\section*{Misfit strain and the out-of-plane permittivity pole}

A (001) film of a cubic paraelectric lies between two electrodes, with axis 3 along its normal. The substrate holds both in-plane strains at the same value $u$. The claim to be derived is that the out-of-plane permittivity diverges at
\begin{equation}
T_0^{*}=T_0+\frac{4\varepsilon_0 C\,Q_{12}\,u}{s_{11}+s_{12}} .
\label{eq:claim}
\end{equation}
Two derivations follow. The first builds a thermodynamic potential; the second adds up the work in a closed cycle. At each stop, write down your prediction before reading on.

\subsection*{Conventions}

Strain is measured from the stress-free, nonpolar cubic crystal at the same temperature. If that crystal has lattice constant $a$ and the film has in-plane spacing $b$, then $u=(b-a)/a$, so compression means $u<0$. Tensile stress is positive. Energies are per unit volume of the undeformed film. The electrical work is $E_3\,dP_3$, with the vacuum field energy subtracted, and Maxwell stress is left out of the mechanical stresses.

The stress-free crystal obeys the Curie--Weiss law
\begin{equation}
\chi_0=\frac{C}{T-T_0},\qquad
A\equiv\frac{1}{\varepsilon_0\chi_0}=\frac{T-T_0}{\varepsilon_0 C}.
\label{eq:cw}
\end{equation}
The relative permittivity is $1+\chi$, so it has its pole where $1/\chi$ vanishes.

The film is mechanically free on top: $\sigma_3=\sigma_4=\sigma_5=0$. Its in-plane shear strain is zero. Equal biaxial strain preserves the half-turn about axis 3, which reverses $P_1$ and $P_2$ but leaves $E_3$ unchanged. A small field $E_3$ therefore induces no $P_1$ or $P_2$ to first order about the nonpolar state. We set $P_1=P_2=0$ and write $P$ for $P_3$. The shear stress $\sigma_6$ is then zero too. The in-plane strains are
\begin{equation}
\begin{aligned}
u_1&=s_{11}\sigma_1+s_{12}\sigma_2+Q_{12}P^2,\\
u_2&=s_{12}\sigma_1+s_{11}\sigma_2+Q_{12}P^2 .
\end{aligned}
\label{eq:strain}
\end{equation}
These relations define the sign and size of $Q_{12}$. We abbreviate $S=s_{11}+s_{12}$.

\paragraph{Stop and predict.} Let $Q_{12}<0$. A free crystal is polarised along its normal. Do its in-plane edges lengthen or shorten? Will a substrate that compresses those edges help or hinder the polarisation?

\paragraph{Answer.} With zero stress, (\ref{eq:strain}) gives $u_1=u_2=Q_{12}P^2<0$: the edges shorten. Compression holds them in the direction that polarisation favours, so the expected effect is a higher pole temperature. The derivations must confirm this and supply the factor.

\subsection*{First derivation: a potential at fixed strain}

Start from a potential whose natural variables are polarisation and stress, with $dG=E_3\,dP-u_1\,d\sigma_1-u_2\,d\sigma_2$:
\begin{equation}
\begin{aligned}
G={}&\tfrac12AP^2+\tfrac14BP^4-\tfrac12s_{11}(\sigma_1^2+\sigma_2^2)\\
&-s_{12}\sigma_1\sigma_2-Q_{12}(\sigma_1+\sigma_2)P^2 .
\end{aligned}
\label{eq:G}
\end{equation}
Differentiating, $-\partial G/\partial\sigma_1$ and $-\partial G/\partial\sigma_2$ reproduce (\ref{eq:strain}). The coefficient $B$ is independent of stress.

\paragraph{Stop and predict.} The substrate fixes strain, while $G$ takes stress as its variable. Which terms must be added to $G$ before its slope at fixed strain equals the field?

\paragraph{Answer.} Add $u_1\sigma_1+u_2\sigma_2$. The new potential $\tilde G=G+u_1\sigma_1+u_2\sigma_2$ has the differential
\begin{equation}
d\tilde G=E_3\,dP+\sigma_1\,du_1+\sigma_2\,du_2 ,
\end{equation}
so $E_3=(\partial\tilde G/\partial P)_{u}$ for the clamped film.

Next, find the stresses. Put $u_1=u_2=u$ in (\ref{eq:strain}) and subtract the two lines:
\begin{equation}
(s_{11}-s_{12})(\sigma_1-\sigma_2)=0 .
\end{equation}
The elastic energy $\tfrac12s_{11}(\sigma_1^2+\sigma_2^2)+s_{12}\sigma_1\sigma_2$ of a stable crystal is positive. For opposite stresses this requires $s_{11}-s_{12}>0$; for equal stresses it requires $S>0$. Hence $\sigma_1=\sigma_2=\sigma$, with
\begin{equation}
\sigma=\frac{u-Q_{12}P^2}{S}.
\label{eq:sigma}
\end{equation}

\paragraph{Stop and predict.} Insert equal stresses into $\tilde G$. The elastic part will collapse into one square. Which square?

\paragraph{Answer.} Collecting terms,
\begin{equation}
\begin{aligned}
\tilde G&=\tfrac12AP^2+\tfrac14BP^4-S\sigma^2+2\sigma(u-Q_{12}P^2)\\
&=\tfrac12AP^2+\tfrac14BP^4+\frac{(u-Q_{12}P^2)^2}{S}.
\end{aligned}
\end{equation}
The second line uses $u-Q_{12}P^2=S\sigma$. Expanding the square gives
\begin{equation}
\begin{aligned}
\tilde G={}&\frac{u^2}{S}+\frac12\left(A-\frac{4Q_{12}u}{S}\right)P^2\\
&+\left(\frac B4+\frac{Q_{12}^2}{S}\right)P^4 .
\end{aligned}
\label{eq:Gtilde}
\end{equation}
The inverse susceptibility is the slope of $E_3$ against $P$ at $P=0$, which is the curvature of $\tilde G$:
\begin{equation}
\frac1{\varepsilon_0\chi_u}
=\left.\frac{\partial^2\tilde G}{\partial P^2}\right|_{P=0}
=\frac{T-T_0}{\varepsilon_0C}-\frac{4Q_{12}u}{S}.
\label{eq:chi1}
\end{equation}
Setting it to zero and solving for $T$ gives (\ref{eq:claim}). Since $S>0$, the shift has the sign of $Q_{12}u$. With $Q_{12}<0$, compression raises the pole temperature, as predicted.

\paragraph{Stop and predict.} Suppose a machine held the in-plane stress at $\sigma_0=u/S$, instead of a substrate holding the strain. Would the pole move?

\paragraph{Answer.} No. At fixed equal stresses the curvature of (\ref{eq:G}) at $P=0$ is $A-4Q_{12}\sigma_0$, which equals (\ref{eq:chi1}). By (\ref{eq:sigma}), the clamp changes the stress by $-Q_{12}P^2/S$, and this enters the potential at order $P^4$. The extra coefficient $Q_{12}^2/S$ in (\ref{eq:Gtilde}) is the mark of the clamp.

\subsection*{Second derivation: a closed work cycle}

Now put the potential aside. Keep the Curie--Weiss law (\ref{eq:cw}), the strain relations (\ref{eq:strain}) and the second law. Choose a temperature at which the nonpolar state is stable along the whole path below. In a reversible isothermal cycle, the net work done on the film is zero.

The cycle has four steps:
\begin{enumerate}
\item With $P=0$, strain the free film biaxially from $0$ to $u$.
\item Hold the in-plane strain at $u$ and charge the film from $0$ to $P$.
\item Hold $P$ and release the in-plane stress.
\item With the film free of stress, discharge it from $P$ to $0$.
\end{enumerate}

\paragraph{Stop and predict.} At the end of step 3, is the in-plane strain zero?

\paragraph{Answer.} No. The film is still polarised, so its stress-free strain is $Q_{12}P^2$. It returns to zero during step 4.

Take the work step by step. In step 1 the equal stresses are $\sigma=u'/S$ at strain $u'$, and two in-plane directions contribute:
\begin{equation}
W_1=\int_0^u\frac{2u'}{S}\,du'=\frac{u^2}{S}.
\end{equation}
In step 2 the in-plane strains are fixed and the normal stress is zero, so there is no mechanical work. The unknown clamped susceptibility enters through the charging work:
\begin{equation}
W_2=\frac{P^2}{2\varepsilon_0\chi_u}+o(P^2).
\end{equation}
Here $o(P^2)$ denotes terms that vanish faster than $P^2$ as $P\to0$.

In step 3 the polarisation is constant, so $E_3\,dP=0$. The stress at strain $u'$ is $(u'-Q_{12}P^2)/S$, which gives
\begin{equation}
\begin{aligned}
W_3&=\int_u^{Q_{12}P^2}\frac{2(u'-Q_{12}P^2)}{S}\,du'\\
&=-\frac{(u-Q_{12}P^2)^2}{S}.
\end{aligned}
\end{equation}
In step 4 all stresses are zero. The film returns its stress-free charging work:
\begin{equation}
W_4=-\frac{P^2}{2\varepsilon_0\chi_0}+o(P^2).
\end{equation}

\paragraph{Stop and predict.} Add $W_1$ and $W_3$. Which term survives at order $P^2$, and what must balance it?

\paragraph{Answer.} The $u^2$ terms cancel:
\begin{equation}
W_1+W_3=\frac{2Q_{12}u}{S}P^2-\frac{Q_{12}^2}{S}P^4 .
\end{equation}
The difference between the two charging works must balance the first term. From $W_1+W_2+W_3+W_4=0$, divided by $P^2/2$ in the limit $P\to0$,
\begin{equation}
\frac1{\varepsilon_0\chi_u}
=\frac1{\varepsilon_0\chi_0}-\frac{4Q_{12}u}{S}.
\label{eq:chi2}
\end{equation}
Insert (\ref{eq:cw}) and continue this straight line in $T$ to its zero. The result is again (\ref{eq:claim}). The factor 4 can be read off the cycle: one factor of 2 comes from the two in-plane directions, and the other from removing the one-half in the charging work.

\subsection*{What each route assumes}

\paragraph{Both routes.} The polarisation is uniform, the electrodes are ideal, and strains are small. The nonpolar state is the one whose permittivity is calculated. The quantities $u$, $Q_{12}$, $s_{11}$, $s_{12}$ and $C$ are held constant as $T$ varies. Elasticity is linear, and the compliances do not depend on $P$.

The last premise can be tested. Replace $S$ by $S+gP^2$ in the elastic square, with a constant $g$. The inverse susceptibility becomes
\begin{equation}
\frac1{\varepsilon_0\chi_u}=A-\frac{4Q_{12}u}{S}-\frac{2gu^2}{S^2}.
\label{eq:g}
\end{equation}
A polarisation-dependent compliance thus adds a shift of second order in $u$ and leaves the first-order term intact.

\paragraph{The potential.} The first route assumes that one smooth function of polarisation and stress, with the terms in (\ref{eq:G}), describes the crystal. In return it gives the quartic coefficient of the clamped film as well as the pole.

\paragraph{The cycle.} The second route assumes that the four steps can be carried out reversibly at one temperature. It needs the free charging work to order $P^2$ and makes no assumption about the form of the higher terms. It gives the susceptibility in the stable range, and the pole follows by continuing $1/\chi_u$ linearly in $T$.

\subsection*{A compressed film in numbers}

Consider a model of $\mathrm{SrTiO_3}$ on $\mathrm{LaAlO_3}$. The compiled lattice constant of $\mathrm{SrTiO_3}$ is 3.905~\AA\ (Zhang 2017). The in-plane spacing of the partly relaxed film is an assumed 3.87~\AA, so the misfit strain is −0.896\,\%.

The compiled bulk modulus is $K=$ 172.1~GPa (Guennou 2010). Under hydrostatic pressure, each axis of a cubic crystal has compliance $s_{11}+2s_{12}$, so $1/K=3(s_{11}+2s_{12})$. With an assumed ratio $\nu=-s_{12}/s_{11}=$ 0.25,
\begin{equation}
S=\frac{1-\nu}{3K(1-2\nu)} ,
\end{equation}
which is 0.00291~GPa$^{-1}$. The electrostrictive coefficient is an assumed −0.015~m$^4$\,C$^{-2}$.

The compiled room-temperature dielectric constant is 310 (Hong 2013), and the bulk susceptibility $\chi_0$ is smaller by 1. Room temperature is taken as an assumed 300~K, and $T_0$ as an assumed 40~K. Equation (\ref{eq:cw}) then gives $C=$ 80340~K. The pole moves up by 132~K, to 172~K.

Setting the inverse susceptibility (\ref{eq:chi1}) to zero locates the pole, and the plot shows this step for the stress-free crystal and for the film, with the misfit strain held at −0.896\,\% and $C$, $Q_{12}$ and $S$ at the values above. The two lines are parallel: compression lowers $1/\chi$ by the same amount at every temperature, so its zero moves up from $T_0$ to $T_0^{*}$. Below its zero, each line is only the continuation for the nonpolar state, which is no longer stable there.

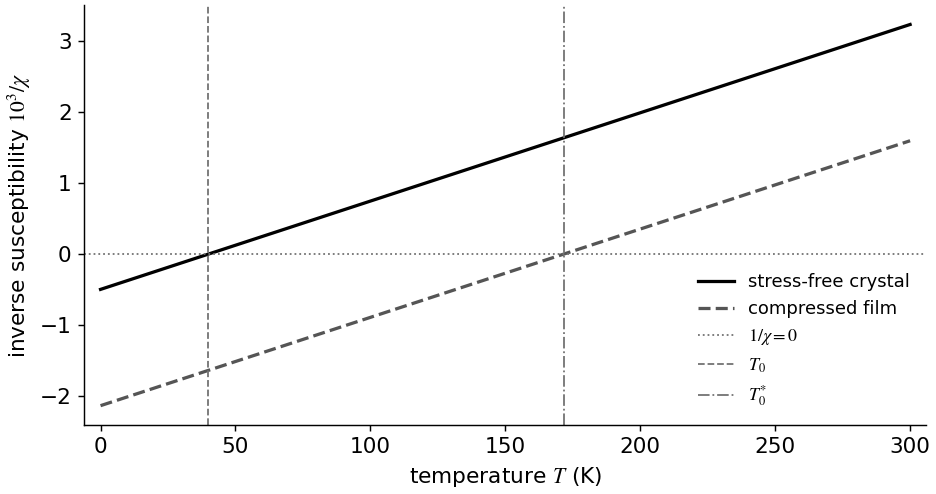

\paragraph{Stop and predict.} You want the film's permittivity at the same room temperature. Does the assumed $T_0$ affect it?

\paragraph{Answer.} No. Multiply (\ref{eq:chi2}) by $\varepsilon_0$:
\begin{equation}
\frac1{\chi_u}=\frac1{\chi_0}-\frac{4\varepsilon_0Q_{12}u}{S}.
\end{equation}
The supplied bulk permittivity fixes $\chi_0$ at this temperature, and $T_0$ drops out. The model film has an out-of-plane relative permittivity of 627, above the bulk value.

The same equation gives the strain that brings the pole to room temperature:
\begin{equation}
u_c=\frac{S}{4\varepsilon_0\chi_0Q_{12}} .
\end{equation}
For these inputs it is −1.77\,\%. The chosen film is less compressed than this, so its pole lies below room temperature. These strained-film values belong to the model, since they rest on its assumed parameters.